\section*{How much nitrogen keeps silicon nitride from turning into carbide?}

\subsection*{The question and its conventions}

A carbon-rich silicon carbonitride film is deposited at low pressure, at 1200 $^\circ$C and a nitrogen partial pressure of 1 Torr. Carbon in the film can convert the nitride into carbide and release nitrogen:
\begin{equation}
\mathrm{Si_3N_4(s) + 3\,C \;\rightleftharpoons\; 3\,SiC(s) + 2\,N_2(g)} .
\label{eq:reaction}
\end{equation}
The task is to find the lowest nitrogen pressure at which the nitride is stable against this conversion, and to decide whether the given pressure suffices.

The model rests on these premises:
\begin{itemize}
\item Nitride and carbide are separate, pure solids, each with activity 1.
\item Carbon has the activity $a_C$, with graphite at the same temperature as the reference state, $a_C=1$.
\item Nitrogen is an ideal gas with partial pressure $P$. Its standard pressure $P_0$ is 1 bar, that is 100 kPa.
\item The gas supply holds $P$ fixed, and $a_C$ is held fixed as well.
\item $\Delta G^0$ is the standard Gibbs energy of reaction \eqref{eq:reaction} from left to right, per mole of the reaction as written. One mole of reaction consumes one mole of Si$_3$N$_4$ and releases two moles of N$_2$.
\end{itemize}

The standard Gibbs energy is modelled by
\begin{equation}
\Delta G^0(T)=\Delta H^0-T\,\Delta S^0 ,
\label{eq:dg}
\end{equation}
with an assumed enthalpy $\Delta H^0$ of 520 kJ/mol and an assumed entropy $\Delta S^0$ of 300 J/(mol K), both independent of temperature. The carbon activity is assumed to be 0.8. All thresholds below are therefore results of this model.

The absolute temperature is 1473.15 K, so $\Delta G^0$ is 78.1 kJ/mol and the ratio $\Delta G^0/(RT)$ is 6.37.

\subsection*{A wrong attempt}

\textbf{This attempt contains an error, and its answer is wrong.}

At equilibrium the law of mass action for reaction \eqref{eq:reaction} reads
\begin{equation}
\frac{(P/P_0)^2}{a_C^3}=\exp\!\left(-\frac{\Delta G^0}{RT}\right).
\label{eq:mass}
\end{equation}
Multiplying by the carbon term and solving for the pressure gives
\begin{equation}
\frac{P_{\mathrm{wrong}}}{P_0}=a_C^3\exp\!\left(-\frac{\Delta G^0}{RT}\right)
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
With the values above, the threshold comes out as 0.656 Torr. The reactor supplies 1 Torr, which is more. The attempt concludes that the nitride is stable against conversion.

\subsection*{The symptom}

The standard pressure is a bookkeeping choice. A pressure at which two solids coexist cannot depend on it, provided that the standard Gibbs energy is converted along with it. This gives a test that needs no further data.

Take a new standard pressure $P_1$ of 1 Torr. For an ideal gas at fixed temperature, the chemical potential changes with pressure by $RT\,dP/P$. The standard chemical potential of nitrogen therefore changes by $RT\ln(P_1/P_0)$. Reaction \eqref{eq:reaction} releases two moles of N$_2$, so the standard Gibbs energy becomes
\begin{equation}
\Delta G^1=\Delta G^0+2RT\ln\frac{P_1}{P_0} .
\label{eq:shift}
\end{equation}
Its value is $-84.1$ kJ/mol. Putting $P_1$ and $\Delta G^1$ into the wrong formula gives
\begin{equation}
P_1\,a_C^3\exp\!\left(-\frac{\Delta G^1}{RT}\right)
=P_1\left(\frac{P_0}{P_1}\right)^{2}a_C^3\exp\!\left(-\frac{\Delta G^0}{RT}\right)
=\frac{P_0}{P_1}\,P_{\mathrm{wrong}} .
\label{eq:symptom}
\end{equation}
The supposed threshold has moved from 0.656 Torr to 492 Torr, a factor of 750, although nothing in the reactor has changed. Even the verdict has reversed: the supply of 1 Torr lies above the first value and below the second. A formula that does this cannot describe an equilibrium pressure.

\subsection*{The faulty line}

The same test, applied line by line, locates the error. When $P_0$ is replaced by $P_1$ and $\Delta G^0$ by $\Delta G^1$, the two sides of each line must change by the same factor.

\begin{itemize}
\item In equation \eqref{eq:mass}, the left side contains $(P/P_0)^2$ and changes by $(P_0/P_1)^2$. The exponential on the right changes by $(P_0/P_1)^2$ too. This line passes.
\item In equation \eqref{eq:wrong}, the left side contains the first power of the pressure and changes by $P_0/P_1$. The right side still changes by $(P_0/P_1)^2$. This line fails.
\end{itemize}

The fault therefore lies in the step from \eqref{eq:mass} to \eqref{eq:wrong}. The square on the pressure comes from the two nitrogen molecules in the reaction. It was dropped from the left side without a square root being taken on the right.

\subsection*{The mended derivation}

Start from the chemical potentials, so that both the exponent and the direction of the inequality are derived. For each species,
\begin{equation}
\mu_i=\mu_i^0+RT\ln a_i ,
\end{equation}
with $a_i=1$ for the two pure solids and $a_i=P/P_0$ for nitrogen. The Gibbs energy of reaction is the sum over products minus the sum over reactants, each weighted by its coefficient:
\begin{equation}
\Delta G=3\mu_{\mathrm{SiC}}+2\mu_{\mathrm{N_2}}-\mu_{\mathrm{Si_3N_4}}-3\mu_{\mathrm{C}} .
\end{equation}
Inserting the potentials gives
\begin{equation}
\Delta G=\Delta G^0+2RT\ln\frac{P}{P_0}-3RT\ln a_C .
\label{eq:drive}
\end{equation}

Conversion to carbide is thermodynamically favoured when $\Delta G<0$. The nitride is stable against it when $\Delta G\ge 0$, with coexistence at equality. Hence the stability condition is
\begin{equation}
2\ln\frac{P}{P_0}\ge 3\ln a_C-\frac{\Delta G^0}{RT} .
\end{equation}
Division by 2 acts on every term:
\begin{equation}
\ln\frac{P}{P_0}\ge \frac{3}{2}\ln a_C-\frac{\Delta G^0}{2RT} .
\end{equation}
The exponential function increases with its argument, so the inequality keeps its direction:
\begin{equation}
\boxed{\;P\ge P_{\mathrm{eq}}=P_0\,a_C^{3/2}\exp\!\left(-\frac{\Delta G^0}{2RT}\right)\;}
\label{eq:right}
\end{equation}

Two checks confirm the result.

\textbf{Change of standard pressure.} With $P_1$ and $\Delta G^1$ from equation \eqref{eq:shift}, the exponential in \eqref{eq:right} gains the factor $P_0/P_1$. The prefactor changes from $P_0$ to $P_1$. The two changes cancel, and the threshold stays at 22.2 Torr.

\textbf{Change of reaction scale.} Divide reaction \eqref{eq:reaction} by 2, so that it releases one mole of N$_2$. It then consumes $3/2$ moles of carbon, and its standard Gibbs energy is $\Delta G^0/2$. The law of mass action becomes
\begin{equation}
\frac{P/P_0}{a_C^{3/2}}=\exp\!\left(-\frac{\Delta G^0}{2RT}\right),
\end{equation}
which gives the same $P_{\mathrm{eq}}$ without any root to take. The Gibbs energy and the exponents must belong to the same written reaction.

\subsection*{The size of the error}

Comparing \eqref{eq:wrong} with \eqref{eq:right} shows that the wrong reduced pressure is the square of the right one:
\begin{equation}
\frac{P_{\mathrm{wrong}}}{P_0}=\left(\frac{P_{\mathrm{eq}}}{P_0}\right)^2,
\qquad\text{so}\qquad
\frac{P_{\mathrm{eq}}}{P_{\mathrm{wrong}}}=\frac{P_0}{P_{\mathrm{eq}}} .
\label{eq:error}
\end{equation}
The slip understates the threshold when $P_{\mathrm{eq}}<P_0$ and overstates it when $P_{\mathrm{eq}}>P_0$. At $P_{\mathrm{eq}}=P_0$ the two formulas agree, so a comparison at that point cannot reveal the slip.

In the present setting, the right threshold is 22.2 Torr and the wrong one is 0.656 Torr. The wrong value is too low by a factor of 33.8. The available 1 Torr lies between the two, so the slip reverses the decision: in this model the nitride is not stable against conversion.

The driving force shows the same. Subtracting the equilibrium condition from \eqref{eq:drive} gives
\begin{equation}
\Delta G=2RT\ln\frac{P}{P_{\mathrm{eq}}} .
\label{eq:force}
\end{equation}
At the supplied pressure this is $-75.9$ kJ/mol. The negative sign means that conversion is favoured. At the supposed threshold $P_{\mathrm{wrong}}$, where $\Delta G$ should vanish, it is $-86.3$ kJ/mol.

\subsection*{What the error does to the process limits}

If the nitrogen pressure cannot be raised, the condition can be met through the carbon activity or the temperature.

\textbf{Carbon activity.} Setting $P_{\mathrm{eq}}=P$ in \eqref{eq:right} and solving for $a_C$ gives the highest permitted activity at fixed temperature:
\begin{equation}
a_{C,\max}=\left(\frac{P}{P_0}\right)^{2/3}\exp\!\left(\frac{\Delta G^0}{3RT}\right).
\label{eq:amax}
\end{equation}
The wrong formula \eqref{eq:wrong} would give the exponent $1/3$ on the pressure instead of $2/3$.

\textbf{Temperature.} Inserting \eqref{eq:dg} into \eqref{eq:drive} gives
\begin{equation}
\Delta G=\Delta H^0-T\left[\Delta S^0-2R\ln\frac{P}{P_0}+3R\ln a_C\right].
\end{equation}
The bracket is positive for the values used here, so $\Delta G$ falls as $T$ rises. The nitride is stable up to
\begin{equation}
T_{\max}=\frac{\Delta H^0}{\Delta S^0-2R\ln(P/P_0)+3R\ln a_C} .
\label{eq:tmax}
\end{equation}
The wrong formula would put $R$ in place of $2R$ before the pressure logarithm.

The mended threshold rises through the supplied pressure of 1 Torr at 1012 $^\circ$C, the wrong one only at 1215 $^\circ$C, and the given temperature lies between these crossings. The two curves, drawn against temperature at a fixed carbon activity of 0.8, meet at the standard pressure $P_0$ and exchange their order there.

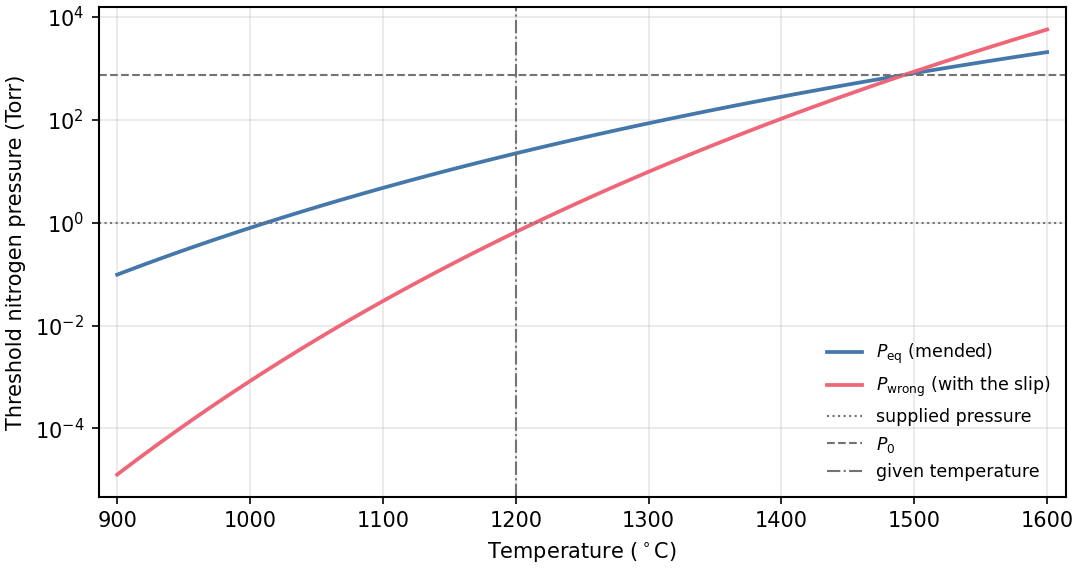

The table collects the results. The threshold pressure holds for the given temperature and the assumed carbon activity. Each of the other two limits holds at 1 Torr, with the remaining variable kept at its original value.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & With the slip (wrong) & Mended \\
\hline
Threshold pressure (Torr) & 0.656 & 22.2 \\
Highest carbon activity & 0.921 & 0.101 \\
Highest temperature ($^\circ$C) & 1215 & 1012 \\
Nitride stable in the given setting? & yes & no \\
\hline
\end{tabular}
\end{center}

In each row, the slip places the planned process on the permitted side of the limit, while the mended formula places it on the other side. Within the model there are thus three ways to restore stability: raise the nitrogen partial pressure to at least 22.2 Torr, lower the carbon activity to at most 0.101, or lower the temperature to at most 1012 $^\circ$C.